COARSENING LAW FOR COMPOUND PRECIPITATES IN TIN

Result
⟨r⟩³ − r₀³ = 8 γ V_m D x_e t / (9 R T x_p²)

⟨r⟩: mean precipitate radius at time t; r₀: its value at t = 0.
γ: interface energy per area. V_m: volume per mole of atoms.
D: solute diffusivity in tin. R: gas constant. T: temperature.
x_e: atomic fraction of solute in tin at equilibrium with a flat interface.
x_p: atomic fraction of solute in the precipitate.

Premises
P1. The matrix is a dilute ideal solution: μ_A = μ_A° + RT ln x for the solute A, μ_Sn = μ_Sn° + RT ln(1 − x) for tin, with x ≪ x_p.
P2. Precipitates are spheres of fixed composition x_p. γ is isotropic; elastic stress is absent.
P3. All atoms occupy the same volume, so V_m is common to both phases.
P4. The interface is in local equilibrium. D is constant and isotropic.
P5. The precipitated fraction is small and diffusion fields do not overlap: each precipitate sees the same far-field fraction x̄.
P6. At late times the mean radius grows without limit and the distribution of scaled radii becomes stationary. Initial radii are bounded. The late state tolerates a few added larger precipitates.

1. Solubility at a curved interface

Move one mole of atoms from matrix to precipitate: x_p moles of A and 1 − x_p moles of Sn. The precipitate volume rises by V_m. For a sphere dA/dV = 8πr dr/(4πr² dr) = 2/r, so the interface energy rises by 2γV_m/r. With g_p the molar Gibbs energy of the bulk compound, equilibrium requires

x_p μ_A + (1 − x_p) μ_Sn = g_p + 2γV_m/r.

Subtract the same condition for r → ∞, where x = x_e:

x_p ln(x_r/x_e) + (1 − x_p) ln[(1 − x_r)/(1 − x_e)] = 2γV_m/(RTr).

Expand to first order in x_r − x_e:

(x_r − x_e)(x_p − x_e)/[x_e(1 − x_e)] = 2γV_m/(RTr).

With x_e ≪ x_p this becomes

x_r = x_e(1 + l/r), l = 2γV_m/(x_p RT).

The expansion requires l ≪ r. It is used in the limit l/⟨r⟩ → 0 at fixed r/⟨r⟩.

2. Growth rate of one precipitate

Take the diffusion field as steady. With ρ the distance from the centre, ∇²x = 0, x(r) = x_r and x(∞) = x̄ give

x(ρ) = x̄ − (x̄ − x_r) r/ρ.

The gradient at the surface is (x̄ − x_r)/r. By P3, growth causes no net volume flow, so the matrix stays at rest. A shell of thickness dr raises the solute content from x_r to x_p. Solute balance per area:

(x_p − x_r)(1/V_m) dr/dt = (D/V_m)(x̄ − x_r)/r.

With x_r ≪ x_p:

dr/dt = D(x̄ − x_r)/(x_p r).

Check of steadiness: the diffusion time r²/D divided by the growth time r/|dr/dt| is r|dr/dt|/D = |x̄ − x_r|/x_p ≪ 1.

Define the critical radius r_c by x̄ = x_e(1 + l/r_c). Then

dr/dt = (B/r)(1/r_c − 1/r), B = D x_e l/x_p = 2γV_m D x_e/(RT x_p²).

Precipitates with r > r_c grow; those with r < r_c shrink. One factor 1/x_p comes from the solubility shift, the other from the solute balance.

3. The critical radius is the mean radius

The excess solute in the matrix, x̄ − x_e = x_e l/r_c, tends to zero as r_c grows. The total precipitate volume therefore becomes constant. Hence the sum of r² dr/dt over all precipitates vanishes:

Σ B(r/r_c − 1) = 0, so ⟨r⟩ = r_c.

Precipitates that disappear do so at r = 0 and carry no volume away.

4. Scaled growth equation

Let z = r/r_c and s = ln r_c. Differentiating z and inserting the growth rate gives

(r_c³/B) dz/dt = w(z), w(z) = (z − 1)/z² − κz, κ = (r_c²/B) dr_c/dt.

Since ds/dt = κB/r_c³, also dz/ds = w/κ. A stationary distribution of z requires κ to tend to a constant, taken positive because r_c grows. It remains to find this constant.

5. Value of κ

The sign of w is the sign of (z − 1)/z³ − κ. The derivative of (z − 1)/z³ is (3 − 2z)/z⁴, so its maximum lies at z = 3/2 and equals (1/2)/(27/8) = 4/27. Three cases follow.

κ > 4/27: w is negative for every z > 0. Since w → −∞ both for z → 0 and for z → ∞, it has a negative maximum. Every z from a bounded initial range then reaches zero within a finite span of s. All precipitates would dissolve, against the constant total volume.

0 < κ < 4/27: w has two roots z₁ < 3/2 < z₂. It is positive between them and negative above z₂. Any added precipitate with z > z₁ therefore tends to z₂, and its radius to z₂r_c. Its volume grows as r_c³ without bound, again against the constant total volume.

The remaining value is κ = 4/27.

Step 5 is illustrated by w(z), plotted for κ fixed at 3/27, 4/27 and 5/27. The lowest curve stays below zero and the highest crosses zero twice, at z₁ and z₂. The curve for κ = 4/27 only touches zero, at z = 3/2.

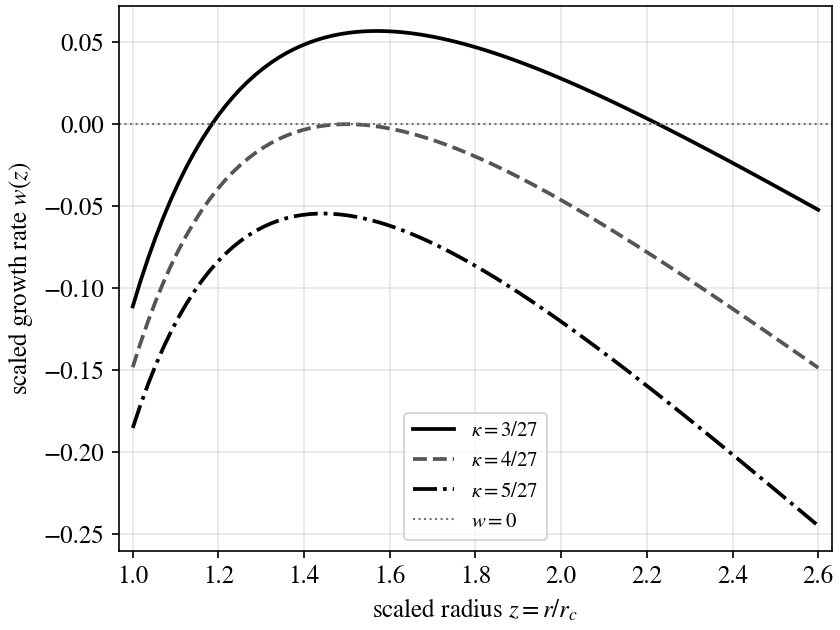

6. Check: the size distribution

Let h(z) be the normalised distribution and N the number of precipitates per volume. Constant precipitate volume means N r_c³ = constant, so dN/ds = −3N. Conservation of number along z,

∂(Nh)/∂s + ∂(Nhw/κ)/∂z = 0,

gives (hw)′ = 3κh. For κ = 4/27,

w = −(4/27)(z − 3/2)²(z + 3)/z².

With u = hw and partial fractions,

u′/u = −(4/3)/(z + 3) − (5/3)/(z − 3/2) − (3/2)/(z − 3/2)².

Integrate from z = 0. Since u vanishes at z = 3/2, normalisation gives −u(0) = 3κ = 4/9. Division of u by w yields, for 0 < z < 3/2,

h(z) = (4/9) z² [3/(3 + z)]^(7/3) [3/(3 − 2z)]^(11/3) exp[−2z/(3 − 2z)],

and h = 0 for larger z.

Multiply (hw)′ = 3κh by z³ and integrate by parts. The boundary terms vanish, leaving

−3∫(z − 1)h dz + 3κ∫z³h dz = 3κ∫z³h dz.

Thus ⟨z⟩ = 1, in agreement with step 3.

7. Coarsening law

Count t from a moment at which κ has settled to 4/27. Then

d(r_c³)/dt = 3r_c² dr_c/dt = 3κB = (4/9)B.

Integrate, with r_c = ⟨r⟩, and insert B:

⟨r⟩³ − r₀³ = (4/9)Bt = 8γV_m D x_e t/(9RT x_p²).

8. Illustration: Ag₃Sn in a model of Sn-3.5Ag at 125 °C

The alloy name gives silver in mass percent. Premises P1 to P6 are imposed on the model, so the total silver content does not enter the rate. Silver is the solute; three of four atoms in Ag₃Sn are silver, so x_p = 3/4.

Assumed parameters:
γ = 0.2 J/m²
V_m = 16 cm³/mol
D = 5 × 10⁻¹⁴ m²/s
x_e = 10⁻⁴

Given conditions:
T = 398.15 K
r₀ = 200 nm
t = 3.6 × 10⁶ s, that is 1000 h

Capillary length: l = 2γV_m/(x_p RT) = 2.58 nm. The ratio l/r₀ = 0.0129 is below 1/50, consistent with the expansion in step 1.

Rate constant: 8γV_m D x_e/(9RT x_p²) = 7.64 nm³/s.

Mean radius after ageing:

⟨r⟩ = (r₀³ + 7.64 nm³/s × t)^(1/3) = 329 nm.

The mean radius of the model precipitates grows by a factor 1.64. At constant total volume their number per volume falls to a fraction (r₀/⟨r⟩)³ = 0.225 of its initial value.